# When does oxide vapour nucleate without a barrier?

Suppose that burning a metal chloride in an exhaust stream has produced oxide vapour, which can condense to powder. This guide derives two separate thresholds for that vapour: the supersaturation at which the nucleation barrier vanishes, and the supersaturation at which evaporation from clusters can be ignored to a stated tolerance. Cover the text below each **Predict** prompt until you have an answer.

## 1. Premises and conventions

- The vapour consists of single oxide molecules (monomers) and behaves as an ideal gas of partial pressure $p_1$ and number density $c_1$.
- The supersaturation is $S=p_1/p_{\rm sat}$, where $p_{\rm sat}$ is the monomer pressure in equilibrium with the flat bulk oxide at the same temperature $T$. We take $S>1$.
- A cluster of $n$ molecules is a sphere of volume $nv$ with surface energy $\gamma$ per area. Both $v$ and $\gamma$ are independent of $n$, and no other size-dependent free energy is included.
- Clusters have the temperature of the gas. They gain and lose one monomer at a time, and every collision with a monomer sticks.

The sphere has area $(36\pi)^{1/3}(nv)^{2/3}$. Define the dimensionless surface energy of one molecule,

$$\theta=\frac{\gamma\,(36\pi)^{1/3}v^{2/3}}{k_BT}.$$

Moving $n$ molecules from the vapour into bulk oxide changes the free energy by $-nk_BT\ln S$. Creating the surface costs $\theta n^{2/3}k_BT$. The sum is

$$\frac{\Delta G(n)}{k_BT}=-n\ln S+\theta n^{2/3}.$$

**Predict.** Growth starts from a monomer that is already in the vapour. What should its formation energy be, and does the expression give that value?

It should be zero, but the expression gives $\theta-\ln S$. Subtracting this constant refers all energies to the monomer:

$$g(n)=-(n-1)\ln S+\theta\,(n^{2/3}-1),\qquad g(1)=0.$$

The subtraction leaves every slope unchanged, so it does not move the critical size. It does change the barrier height.

## 2. The critical size

Treat $n$ as continuous for the moment. Then

$$g'(n)=-\ln S+\tfrac23\theta n^{-1/3},\qquad g''(n)=-\tfrac29\theta n^{-4/3}<0.$$

Setting $g'=0$ gives one stationary point, and the negative second derivative makes it a maximum:

$$n^*=\left(\frac{2\theta}{3\ln S}\right)^3.$$

**Predict.** At which $\ln S$ does the maximum reach the size of a single molecule?

Setting $n^*\le1$ and taking the cube root gives

$$\ln S\ge\tfrac23\theta .$$

Under this condition $g'(n)\le0$ for all $n\ge1$, so the continuous curve falls from the monomer onward.

To see how the barrier disappears, write $y=(n^*)^{1/3}$, so that $\ln S=2\theta/(3y)$. For $y\ge1$ the height above the monomer is

$$g(n^*)=-(y^3-1)\frac{2\theta}{3y}+\theta(y^2-1)
=\frac{\theta\,(y-1)^2(y+2)}{3y}.$$

It vanishes at $y=1$, as it should. Without the monomer reference, the height would be $\theta y^2/3$, which leaves a spurious $\theta/3$ at $n^*=1$.

## 3. Clusters come in whole molecules

A maximum between $n=1$ and $n=2$ lies where no cluster exists. The barrier therefore has to be judged at integer sizes. The step from $n$ to $n+1$ costs

$$g(n+1)-g(n)=-\ln S+\theta\delta_n,\qquad \delta_n=(n+1)^{2/3}-n^{2/3}.$$

**Predict.** Which step is the hardest?

The function $n^{2/3}$ is concave, so its increments $\delta_n$ decrease with $n$. The first step, from monomer to dimer, is the hardest.

Call the growth path *barrierless* if no cluster has $g(n)>0$. There are two cases:

- If $\ln S<\theta\delta_1$, then $g(2)>0$ and a barrier exists.
- If $\ln S\ge\theta\delta_1$, the first step is not uphill. Every later step is then downhill, so no barrier exists.

The barrierless threshold for integer clusters is therefore

$$\boxed{\ln S\ge(2^{2/3}-1)\,\theta}$$

with $\delta_1=2^{2/3}-1=$ 0.587.

**Predict.** Does this threshold lie above or below $\tfrac23\theta$?

By the mean value theorem, $\delta_1=\tfrac23\xi^{-1/3}$ for some $\xi$ between 1 and 2, so $\delta_1<\tfrac23$. The integer threshold lies below the continuous one. Thus $n^*\le1$ is sufficient for barrierless growth, but not necessary. At the integer threshold the continuous formula gives $n^*=(2/(3\delta_1))^3=$ 1.46.

The plot below shows $g(n)/\theta$ against cluster size, with $\ln S/\theta$ held at 1/2, $\delta_1$ and 2/3. At the integer threshold the continuous curve still has a hump between the monomer and the dimer, but the points for whole molecules never rise above zero. At $\ln S=\tfrac23\theta$ the hump is gone as well, while at $\ln S=\tfrac12\theta$ the dimer lies above the monomer level.

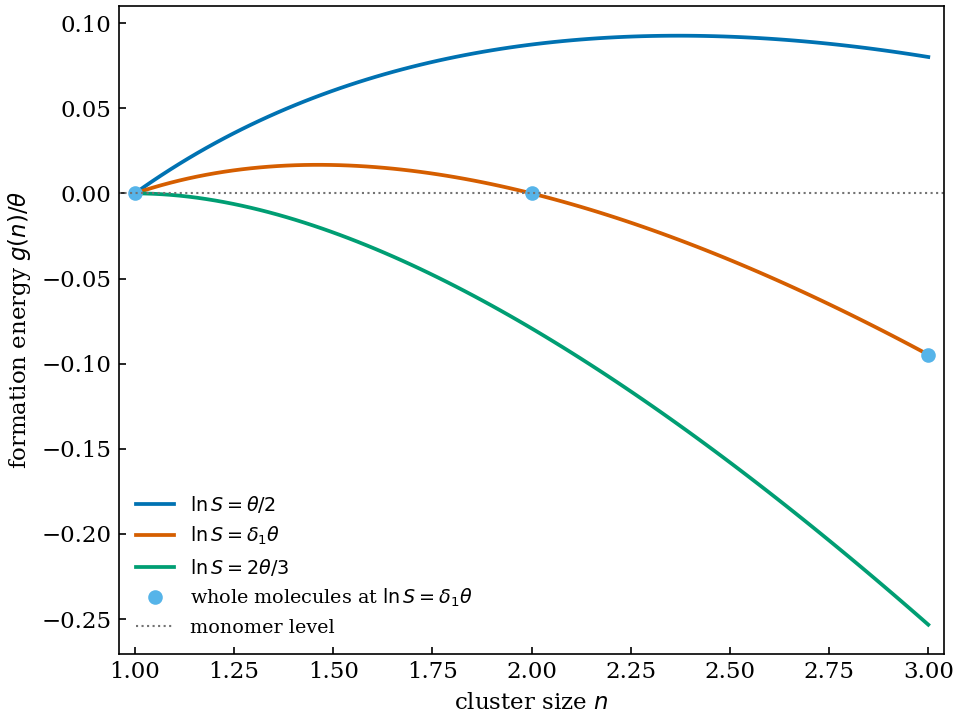

## 4. Is barrierless growth collision-controlled?

A downhill free energy says which direction is favoured. Collision control is a different statement: the odds that a cluster loses a monomer before it gains the next must lie below a chosen tolerance. This calls for rates.

Let $k_nc_1c_n$ be the rate per volume at which $n$-clusters become $(n+1)$-clusters, and let $e_{n+1}$ be the rate at which one $(n+1)$-cluster loses a monomer. For hard spheres much smaller than the mean free path, the collision cross-section is $\pi(r_1+r_n)^2$, with $r_n=r_1n^{1/3}$. The mean relative speed is $\sqrt{8k_BT/(\pi\mu)}$, with reduced mass $\mu=mn/(n+1)$, where $m$ is the monomer mass. Hence

$$k_n=s_nK\,(1+n^{1/3})^2\sqrt{1+\frac1n},\qquad K=\pi r_1^2\sqrt{\frac{8k_BT}{\pi m}}.$$

Here $s_1=\tfrac12$, because each pair of identical monomers must be counted once, and $s_n=1$ for $n\ge2$.

**Predict.** Does $k_n$ rise or fall with size?

Larger clusters are bigger targets but move more slowly. Apart from $s_n$, the logarithmic slope is

$$\frac{d\ln k}{d\ln n}=\frac{2n^{1/3}}{3(1+n^{1/3})}-\frac1{2(n+1)}.$$

For $n\ge1$ the first term is at least $\tfrac13$ and the second subtracts at most $\tfrac14$. The slope is positive, and the factor $s_1=\tfrac12$ lowers $k_1$ further. So $k_n<k_{n+1}$ for every $n\ge1$.

Next we find the loss rate. At saturation, $S=1$, the equilibrium cluster densities follow from the Boltzmann factor:

$$c_n^{\rm sat}=c_1^{\rm sat}e^{-\theta(n^{2/3}-1)}.$$

Detailed balance requires $k_nc_1^{\rm sat}c_n^{\rm sat}=e_{n+1}c_{n+1}^{\rm sat}$. Therefore

$$e_{n+1}=k_nc_1^{\rm sat}e^{\theta\delta_n}.$$

The loss rate of a cluster at fixed temperature does not depend on the surrounding monomer pressure, so this expression also holds for $S>1$. There $c_1=Sc_1^{\rm sat}$, and the odds of loss against gain for an $(n+1)$-cluster are

$$q_{n+1}=\frac{e_{n+1}}{k_{n+1}c_1}
=\frac{k_n}{k_{n+1}}\,\frac{e^{\theta\delta_n}}{S}.$$

**Predict.** What condition keeps these odds below a chosen tolerance $\varepsilon<1$ at every size?

Since $k_n<k_{n+1}$ and $\delta_n\le\delta_1$, we have $q_{n+1}<e^{\theta\delta_1}/S$. A sufficient condition for collision control at tolerance $\varepsilon$ is

$$\boxed{\ln S\ge(2^{2/3}-1)\,\theta+\ln\frac1\varepsilon}$$

Now return to $\ln S=\tfrac23\theta$, where $n^*=1$. The dimer odds there are

$$q_2=\frac{k_1}{k_2}\,e^{-(2/3-\delta_1)\theta},\qquad
\frac{k_1}{k_2}=\frac{4}{\sqrt3\,(1+2^{1/3})^2}.$$

These odds depend on $\theta$ and need not be small. The condition $n^*\le1$ therefore removes the barrier but does not by itself establish collision control.

## 5. Illustration: TiO₂ from oxidised TiCl₄

Consider burned exhaust gas at 1200 K. Each TiCl₄ molecule has yielded one TiO₂ molecule, none has yet clustered, and the monomer partial pressure is 10 Pa. The model uses an assumed surface energy of 0.6 J/m² and an assumed saturation pressure of 10⁻¹⁰ Pa. We choose the tolerance $\varepsilon=$ 0.01.

For the molecular volume, take rutile with $a=$ 4.59308 Å and $c=$ 2.95889 Å (compiled values at 295 K, listed by Burdett 1987). The model keeps this volume at the gas temperature. The tetragonal rutile cell contains two formula units, so

$$v=\frac{a^2c}{2},$$

which gives $v=$ 31.2 Å³. The definition in section 1 then gives $\theta=$ 17.4.

**Predict.** Before reading the table, put the three thresholds in order: integer barrierless, continuous $n^*=1$, and collision control at the chosen tolerance.

| Condition | $\ln S$ | Monomer pressure $p_{\rm sat}S$ in Pa |
|---|---:|---:|
| No barrier at integer sizes | 10.2 | 2.68 × 10⁻⁶ |
| Continuous $n^*=1$ | 11.6 | 1.06 × 10⁻⁵ |
| Collision control, sufficient condition | 14.8 | 2.68 × 10⁻⁴ |
| Model exhaust gas | 25.3 | 10 |

At the continuous threshold the dimer odds are $q_2=$ 0.114, which exceeds the chosen tolerance. A gas at that point has no barrier, yet its dimers fail the collision-control test.

The model exhaust gas exceeds all three thresholds. Its formal critical size is $n^*=$ 0.0954, below one molecule, and its dimer odds are $q_2=$ 1.21 × 10⁻⁷. In this model, TiO₂ powder formation starts without a barrier, and monomer attachment to clusters is collision-controlled at the chosen tolerance.